Triples equations of CC3 and the CCSDT-n hierarchy

1. Premises and notation

(P1) The electronic Hamiltonian H has one- and two-electron terms and acts in a finite basis of real orthonormal spin orbitals. The reference |HF⟩ is a canonical Hartree–Fock determinant with o occupied spin orbitals (i, j, k, l, m, n) and v virtual ones (a, b, c, d, e). The labels p, q, r, s are of either kind.

(P2) Every virtual orbital energy lies above every occupied one.

(P3) Orders refer to the Møller–Plesset partition: Φ in (1) is replaced by λΦ at fixed orbitals and orbital energies. The solution meant is the one whose amplitudes vanish as λ → 0. The physical Hamiltonian has λ = 1.

The operator p† creates an electron and p annihilates one. Call a† and i quasi-creators. Call a and i† quasi-annihilators; they give zero on |HF⟩. Colons denote normal order: quasi-creators stand to the left, with the sign of the permutation. Then

H = E_HF + F + Φ,
F = Σ ε_p :p†p:,   Φ = ¼ Σ g_pq,rs :p†q†sr:.   (1)

Here g_pq,rs = ⟨pq|rs⟩ − ⟨pq|sr⟩, with electron 1 in the first orbital of bra and ket. The Fock matrix is f_pq = ε_p δ_pq.

The excitation operators τ_μ of rank 1, 2, 3 are a†i, a†b†ji, a†b†c†kji, and |μ⟩ = τ_μ|HF⟩. The label μ₃ denotes a triple, and so on. The cluster operator of rank ρ is T_ρ = Σ t_μ τ_μ, summed over distinct excitations of that rank. Amplitudes such as t_ijk^abc are antisymmetric in the upper and in the lower indices.

With T = Σ T_ρ, the coupled cluster equations are

E = ⟨HF|exp(−T) H exp(T)|HF⟩,   ⟨μ|exp(−T) H exp(T)|HF⟩ = 0.   (2)

If all ranks are kept, (2) makes exp(T)|HF⟩ an eigenvector of H, and E is the full configuration interaction (FCI) energy. CCSDT keeps ranks 1 to 3 in T and in the projections.

2. Two commutator rules

Each τ_μ is a product of an even number of quasi-creators, so all τ_μ commute. Expand

exp(−T) H exp(T) = H + [H,T] + ½[[H,T],T] + …

By Wick's theorem, a commutator with τ_μ leaves the terms in which at least one quasi-annihilator is contracted with τ_μ. A term of H has at most four quasi-annihilators, so the series ends with the fourfold commutator.

Fock rule. From [F,p†] = ε_p p† and [F,p] = −ε_p p,

[F,τ_μ] = ε_μ τ_μ.   (3)

For a triple, ε_μ = ε_a + ε_b + ε_c − ε_i − ε_j − ε_k, and likewise for other ranks. By (P2), ε_μ > 0. The right side of (3) is an excitation operator, so all higher commutators of F with T vanish.

Rank rule. Take a normal-ordered term with x quasi-creators and y quasi-annihilators, x + y ≤ 4. Commute it with κ cluster operators whose ranks add up to σ, and apply the result to |HF⟩. All y quasi-annihilators must be contracted, and each cluster operator takes at least one, so y ≥ κ. The resulting rank is ρ = σ + (x − y)/2. With 0 ≤ x ≤ 4 − y this gives

σ − 2 ≤ ρ ≤ σ + 2 − κ.   (4)

3. Absorbing the singles

Define H̃ = exp(−T₁) H exp(T₁), and Φ̃ in the same way. The commutators with T₁ = Σ t_i^a a†i end after one step, so the transformation replaces

i† → i† − Σ_a t_i^a a†,   a → a + Σ_i t_i^a i,

and leaves a† and i unchanged. The replacement is linear. Hence H̃ is again a one- and two-electron operator, and (4) applies to it.

Let t be the matrix with elements t_ai = t_i^a and zeros in the other blocks. Collecting the coefficients of each operator string gives

g̃_pq,rs = Σ (1 − t)_pp′ (1 − t)_qq′ g_p′q′,r′s′ (1 + t)_r′r (1 + t)_s′s.   (5)

The one-electron integrals h_pq take one factor of each kind. The g̃ are antisymmetric within each index pair, but in general g̃_pq,rs ≠ g̃_rs,pq. The order of the pairs is therefore kept below.

Normal ordering of H̃ gives the Fock matrix f̃_pq = h̃_pq + Σ_n g̃_pn,qn. In its occupied–virtual block h̃_me = h_me, and the undressed terms add up to f_me = 0. What remains is

f̃_me = Σ_nd g_mn,ed t_n^d.   (6)

4. The CCSDT equations

For ρ = 0, rule (4) requires σ ≤ 2. The term [Φ,T₁] would need x = 0, y = 2, which Φ lacks. For any truncation of T, therefore,

E = E_HF + ⟨HF|[Φ,T₂] + ½[[Φ,T₁],T₁]|HF⟩.   (7)

For the amplitude equations, expand exp(−T₂ − T₃) H̃ exp(T₂ + T₃). Rule (4) allows these ranks:

H̃ itself: 0 to 2
one T₂: 0 to 3
one T₃: 1 to 4
two T₂: 2 to 4
one T₂ and one T₃: 3 to 5
all other products: 4 or more

The singles and doubles equations are thus

⟨μ₁|H̃ + [H̃,T₂] + [H,T₃]|HF⟩ = 0,   (8)

⟨μ₂|H̃ + [H̃,T₂] + ½[[H̃,T₂],T₂] + [H̃,T₃]|HF⟩ = 0.   (9)

The last term of (8) needs no tilde, because T₁ and T₃ together give ρ ≥ 2. By the same rule, the last term of (9) reduces to [H,T₃] + [[H,T₁],T₃].

For the triples, write H̃ = E_HF + F + [F,T₁] + Φ̃. By (3), [F,T₁] commutes with T, and [F,T₂] is a double excitation with no triples projection. This leaves

⟨μ₃|[F,T₃] + [Φ̃,T₂] + ½[[Φ̃,T₂],T₂] + [Φ̃,T₃] + [[Φ̃,T₂],T₃]|HF⟩ = 0.   (10)

For the same reason, Φ̃ and H̃ are interchangeable in the second and third terms, as are Φ and H.

5. Orders of the terms

With (3), the untruncated equations (2) become

ε_μ t_μ = −λ⟨μ|exp(−T) Φ exp(T)|HF⟩.   (11)

Since ε_μ > 0, the implicit function theorem gives a power series in λ near λ = 0. The factor λ on the right fixes each order from the lower ones.

Φ|HF⟩ consists of doubles, so T₂ starts at first order and the other ranks do not. The second-order source is [Φ,T₂⁽¹⁾], where the superscript gives the order. It reaches ranks 1 to 3. Hence

T₂ = O(λ),   T₁ and T₃ = O(λ²),   T_ρ = O(λ³) for ρ ≥ 4.

Expand Φ̃ in T₁ and count one order for Φ. The terms of (10) then start as follows:

order 2: [F,T₃] and [Φ,T₂]
order 3: ½[[Φ,T₂],T₂] and [Φ,T₃]
order 4: [[Φ,T₁],T₂] and [[Φ,T₂],T₃]
order 5 or higher: the remaining terms with T₁

6. The hierarchy

The five models are defined by keeping both second-order terms of (10) and dropping every term that contains both Φ and T₃. Their triples equations have the common form

⟨μ₃|[F,T₃] + X|HF⟩ = 0,   (12)

with X free of T₃:

CCSDT-1a and CCSDT-1b:   X = [H,T₂]
CC3:   X = [H̃,T₂]
CCSDT-2:   X = [H,T₂] + ½[[H,T₂],T₂]
CCSDT-3:   X = [H̃,T₂] + ½[[H̃,T₂],T₂]

All five use (7) and (8). All use (9), except that CCSDT-1a replaces [H̃,T₃] there by [H,T₃].

CCSDT-1 keeps the second-order part of (10). CC3 keeps the second-order part when T₁ is counted as zeroth order, so that Φ̃ stays whole. CCSDT-2 keeps all source terms built from T₂ alone. CCSDT-3 keeps all source terms built from T₁ and T₂.

By (3) and the orthonormality of the determinants, ⟨μ₃|[F,T₃]|HF⟩ = ε_μ₃ t_μ₃. Equation (12) is diagonal in the triples, and its solution is

t_μ₃ = −⟨μ₃|X|HF⟩ / ε_μ₃.   (13)

Thus T₃ is an explicit function of T₂ in CCSDT-1a, CCSDT-1b and CCSDT-2, and of T₁ and T₂ in CC3 and CCSDT-3. Inserting (13) into (8) and (9) gives closed equations for the singles and doubles. The step uses the diagonal Fock matrix of (P1) and the nonzero denominators of (P2).

7. Agreement with FCI through fourth order

In (7), the term with two T₁ is O(λ⁵). The FCI energy corrections of orders 2 to 4 are therefore

E⁽ᵛ⁺¹⁾ = ⟨HF|Φ T₂⁽ᵛ⁾|HF⟩,   ν = 1, 2, 3.   (14)

So T₂ is needed through third order. Collecting powers of λ in (11) gives

ε_μ₂ t_μ₂⁽¹⁾ = −⟨μ₂|Φ|HF⟩,   (15a)

ε_μ t_μ⁽²⁾ = −⟨μ|[Φ,T₂⁽¹⁾]|HF⟩ for ranks 1, 2, 3,   (15b)

ε_μ₂ t_μ₂⁽³⁾ = −⟨μ₂|[Φ, T₁⁽²⁾ + T₂⁽²⁾ + T₃⁽²⁾] + ½[[Φ,T₂⁽¹⁾],T₂⁽¹⁾]|HF⟩.   (15c)

Quadruples do not appear, since λ[Φ,T₄] is O(λ⁴).

Now expand any of the five models in the same way. Every X equals λ[Φ,T₂⁽¹⁾] times λ, up to O(λ³), in the triples projection, so (12) reproduces (15b) for the triples. Equations (8) and (9) contain every other term of (15a–c). The term λ[[Φ,T₁],T₃] dropped in CCSDT-1a is O(λ⁵) and does not enter. Each model therefore obeys (14) and (15a–c), and

E(model) − E(FCI) = O(λ⁵).

The triples part of E⁽⁴⁾ follows by inserting the T₃⁽²⁾ term of (15c) into (14). By (15a), the factor −⟨HF|Φ|μ₂⟩/ε_μ₂ is t_μ₂⁽¹⁾, so

E_T⁽⁴⁾ = Σ t_μ₂⁽¹⁾ ⟨μ₂|Φ|μ₃⟩ t_μ₃⁽²⁾.

The matrix of Φ is real and symmetric, and T₂Φ|HF⟩ contains no triples. The sum over μ₂ is then ⟨μ₃|[Φ,T₂⁽¹⁾]|HF⟩, and (15b) gives

E_T⁽⁴⁾ = −Σ ε_μ₃ (t_μ₃⁽²⁾)² ≤ 0.   (16)

The same counting compares the models with each other. A change of order ν in X changes T₃ at order ν. It reaches T₁ and T₂ at order ν + 1 or higher, and E at order ν + 2 or higher. Dressing changes X at order 4, and the quadratic term changes it at order 3. The difference between CCSDT-1a and CCSDT-1b reaches E at order 6 or higher. Hence CCSDT-1a, CCSDT-1b and CC3 share one fifth-order energy, and CCSDT-2 and CCSDT-3 share another.

8. Spin-orbital form

In this section g and f stand for the plain or the dressed integrals, according to the operator in the commutator. Define the antisymmetrizers

P(ij) z(ij) = z(ij) − z(ji),
P(i/jk) z(ijk) = z(ijk) − z(jik) − z(kji).

Linear term. One T₂ reaches rank 3 if x = 3 and y = 1. These terms of the Hamiltonian are

A = ½ Σ U_bc,ei b†c†ie + ½ Σ V_ma,jk :m†a†kj:,   (17)

with U_bc,ei = g_bc,ei and V_ma,jk = g_ma,jk. Contracting the single quasi-annihilator gives

b†c†ie with a†e†kj → +a†b†c†kji,
:m†a†kj: with b†c†mi → −a†b†c†kji.

In T₂ = ¼ Σ t_ij^ab a†b†ji the contracted index can occupy two positions, which turns ¼ into ½. Thus

[A,T₂]|HF⟩ = ¼ Σ_ijkabc (Σ_e U_bc,ei t_jk^ae − Σ_m V_ma,jk t_im^bc) a†b†c†kji|HF⟩.

Each determinant occurs 3!·3! = 36 times in this sum. The bracket is antisymmetric in jk and in bc, so there are 9 distinct terms, each occurring 4 times. The factor ¼ cancels, and (13) becomes

t_ijk^abc = −P(i/jk) P(a/bc) (Σ_e U_bc,ei t_jk^ae − Σ_m V_ma,jk t_im^bc) / ε_μ₃.   (18)

This is the triples equation of CCSDT-1a and CCSDT-1b with plain integrals, and of CC3 with dressed integrals.

Quadratic term. Two T₂ reach rank 3 if (x, y) = (1, 3) or (0, 2). For y = 3, one T₂ takes two contractions and the other takes one. The two ways of assigning these roles cancel the ½ in front of the double commutator. For y = 2, the term is f_me m†e. One T₂ takes m† and the other takes e, and the ½ cancels again.

Contract first the T₂ that takes two operators, or the one that takes m† in the Fock term:

m†e with b†c†im → −b†c†ie,
:m†n†ie: with b†c†nm → +b†c†ie,
:m†c†de: with b†d†im → −b†c†ie,
:m†a†de: with e†d†kj → +:m†a†kj:,
:m†n†ej: with a†e†nk → +:m†a†kj:.

Each result has the form (17), and the remaining contraction is the one already done. So (18) also holds for CCSDT-2 and CCSDT-3, with

U_bc,ei = g_bc,ei − Σ_m f_me t_mi^bc + ½ Σ_mn g_mn,ei t_mn^bc − P(bc) Σ_md g_mc,ed t_mi^bd,   (19)

V_ma,jk = g_ma,jk + ½ Σ_ed g_ma,ed t_jk^ed + P(jk) Σ_ne g_mn,je t_kn^ae.   (20)

A factor ½ accompanies a contracted pair that is summed in both orders. A factor P antisymmetrizes two open indices that come from different factors. The Fock term is counted once, in U. CCSDT-2 uses plain integrals, for which f_me = 0. CCSDT-3 uses (5) and (6).

Feedback. T₃ reaches the singles through (x, y) = (0, 4), and the doubles through (0, 2) and (1, 3). The contractions are

j†k†cb with a†b†c†kji → +a†i,
k†c with a†b†c†kji → +a†b†ji,
b†k†dc with a†c†d†kji → +a†b†ji,
:k†l†cj: with a†b†c†lki → −a†b†ji.

With the same rules for ½ and P, the T₃ terms of (8) and (9) are

R_i^a = ¼ Σ_jkbc g_jk,bc t_ijk^abc,   (21)

R_ij^ab = Σ_kc f_kc t_ijk^abc + ½ P(ab) Σ_kcd g_bk,cd t_ijk^acd − ½ P(ij) Σ_klc g_kl,jc t_ikl^abc.   (22)

In (22) the integrals are plain for CCSDT-1a and dressed for the other four models.

9. Cost and storage

Count multiply–add operations over distinct amplitudes (i < j < k and a < b < c for triples) and distinct antisymmetric index pairs, with each remaining index running over its full range. No further savings from spin, spatial symmetry or repeated indices are used. With C for the binomial coefficient, the numbers of distinct amplitudes are

N₁ = ov,   N₂ = C(o,2) C(v,2),   N₃ = C(o,3) C(v,3).

Forming one amplitude by (18) takes 9(v + o) operations. That amplitude then enters (21) 9 times and the three terms of (22) 9, 9v and 9o times. The total per iteration is

M = 18 (o + v + 1) N₃,   (23)

or 9N₃ fewer in CCSDT-1a, which lacks the Fock term. For large o and v, M approaches ½ o³v³(o + v).

The other steps have fewer indices. Equation (5) is a sequence of one-index transformations with five indices each. The terms of (19) and (20) have at most six. The terms of (8) and (9) without T₃ also have at most six when the T₂ factors are contracted one at a time. For v ≥ o, the seventh-power cost of all five models therefore scales as o³v⁴.

Equation (18) refers to no other triple, and (21) and (22) are linear in T₃. One iteration can thus be ordered as follows:

(a) From the current T₁ and T₂, form the dressed integrals, U, V and the terms of (8) and (9) without T₃.
(b) For one set i < j < k, form the C(v,3) amplitudes by (18).
(c) Add their contributions to (21) and (22), discard them, and take the next set.
(d) With the completed left sides r_μ of (8) and (9), replace t_μ by t_μ − r_μ/ε_μ.

A fixed point of this cycle solves the model. T₃ is never stored as a whole. The arrays U and V hold ov[C(v,2) + C(o,2)] numbers.

The dropped term [Φ,T₃] couples different triples and so excludes this ordering. Its triples projection has x = y = 2. It replaces a virtual pair (3 choices), an occupied pair (3 choices), or one index of each kind (9 choices). Its count is

M′ = [3 C(v,2) + 3 C(o,2) + 9ov] N₃.   (24)

The first part approaches o³v⁵/24, one power of v above (23).

10. Illustration: C₂ in cc-pVDZ

Take a closed-shell reference obeying (P1) and (P2), and correlate all electrons. The basis has 3 s, 2 p and 1 d contracted shells on each carbon atom. With spherical d functions this gives 28 spatial orbitals for the molecule. Hence o = 12 and v = 44 spin orbitals.

The counts of section 9 are:

singles, N₁: 528
doubles, N₂: 62436
triples, N₃: 2.91 × 10⁶
triples in one block of fixed i, j, k: 13244
elements of U and V: 5.34 × 10⁵
operations M, from (23): 2.99 × 10⁹
operations M′, from (24): 2.27 × 10¹⁰

At 8 bytes per number, the whole of T₃ would occupy 2.33 × 10⁷ bytes. Steps (b) and (c) instead pass through 220 blocks of 1.06 × 10⁵ bytes each. The iterated unknowns number N₁ + N₂ = 62964, a factor of 47.3 fewer than in CCSDT. The single CCSDT term [Φ,T₃] takes 7.59 times as many operations as forming all the triples by (18) and feeding them back by (21) and (22).

The operation counts (23) and (24) are plotted against $v$ on logarithmic axes, with $o$ = 12 held fixed and the present basis marked at $v$ = 44. The count M′ of the dropped term lies above M throughout. The gap widens as the basis grows, because at large $v$ the count M′ rises as $v^5$ and M only as $v^4$.

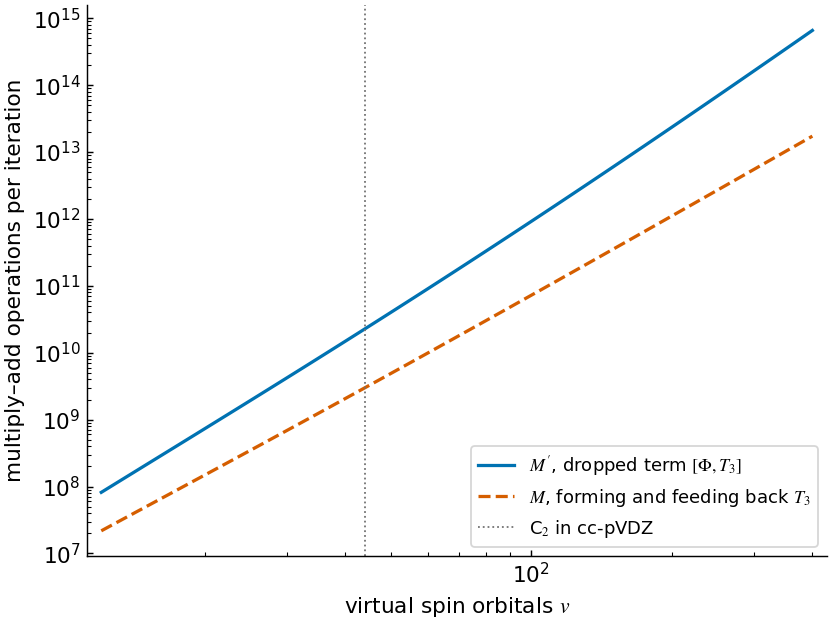

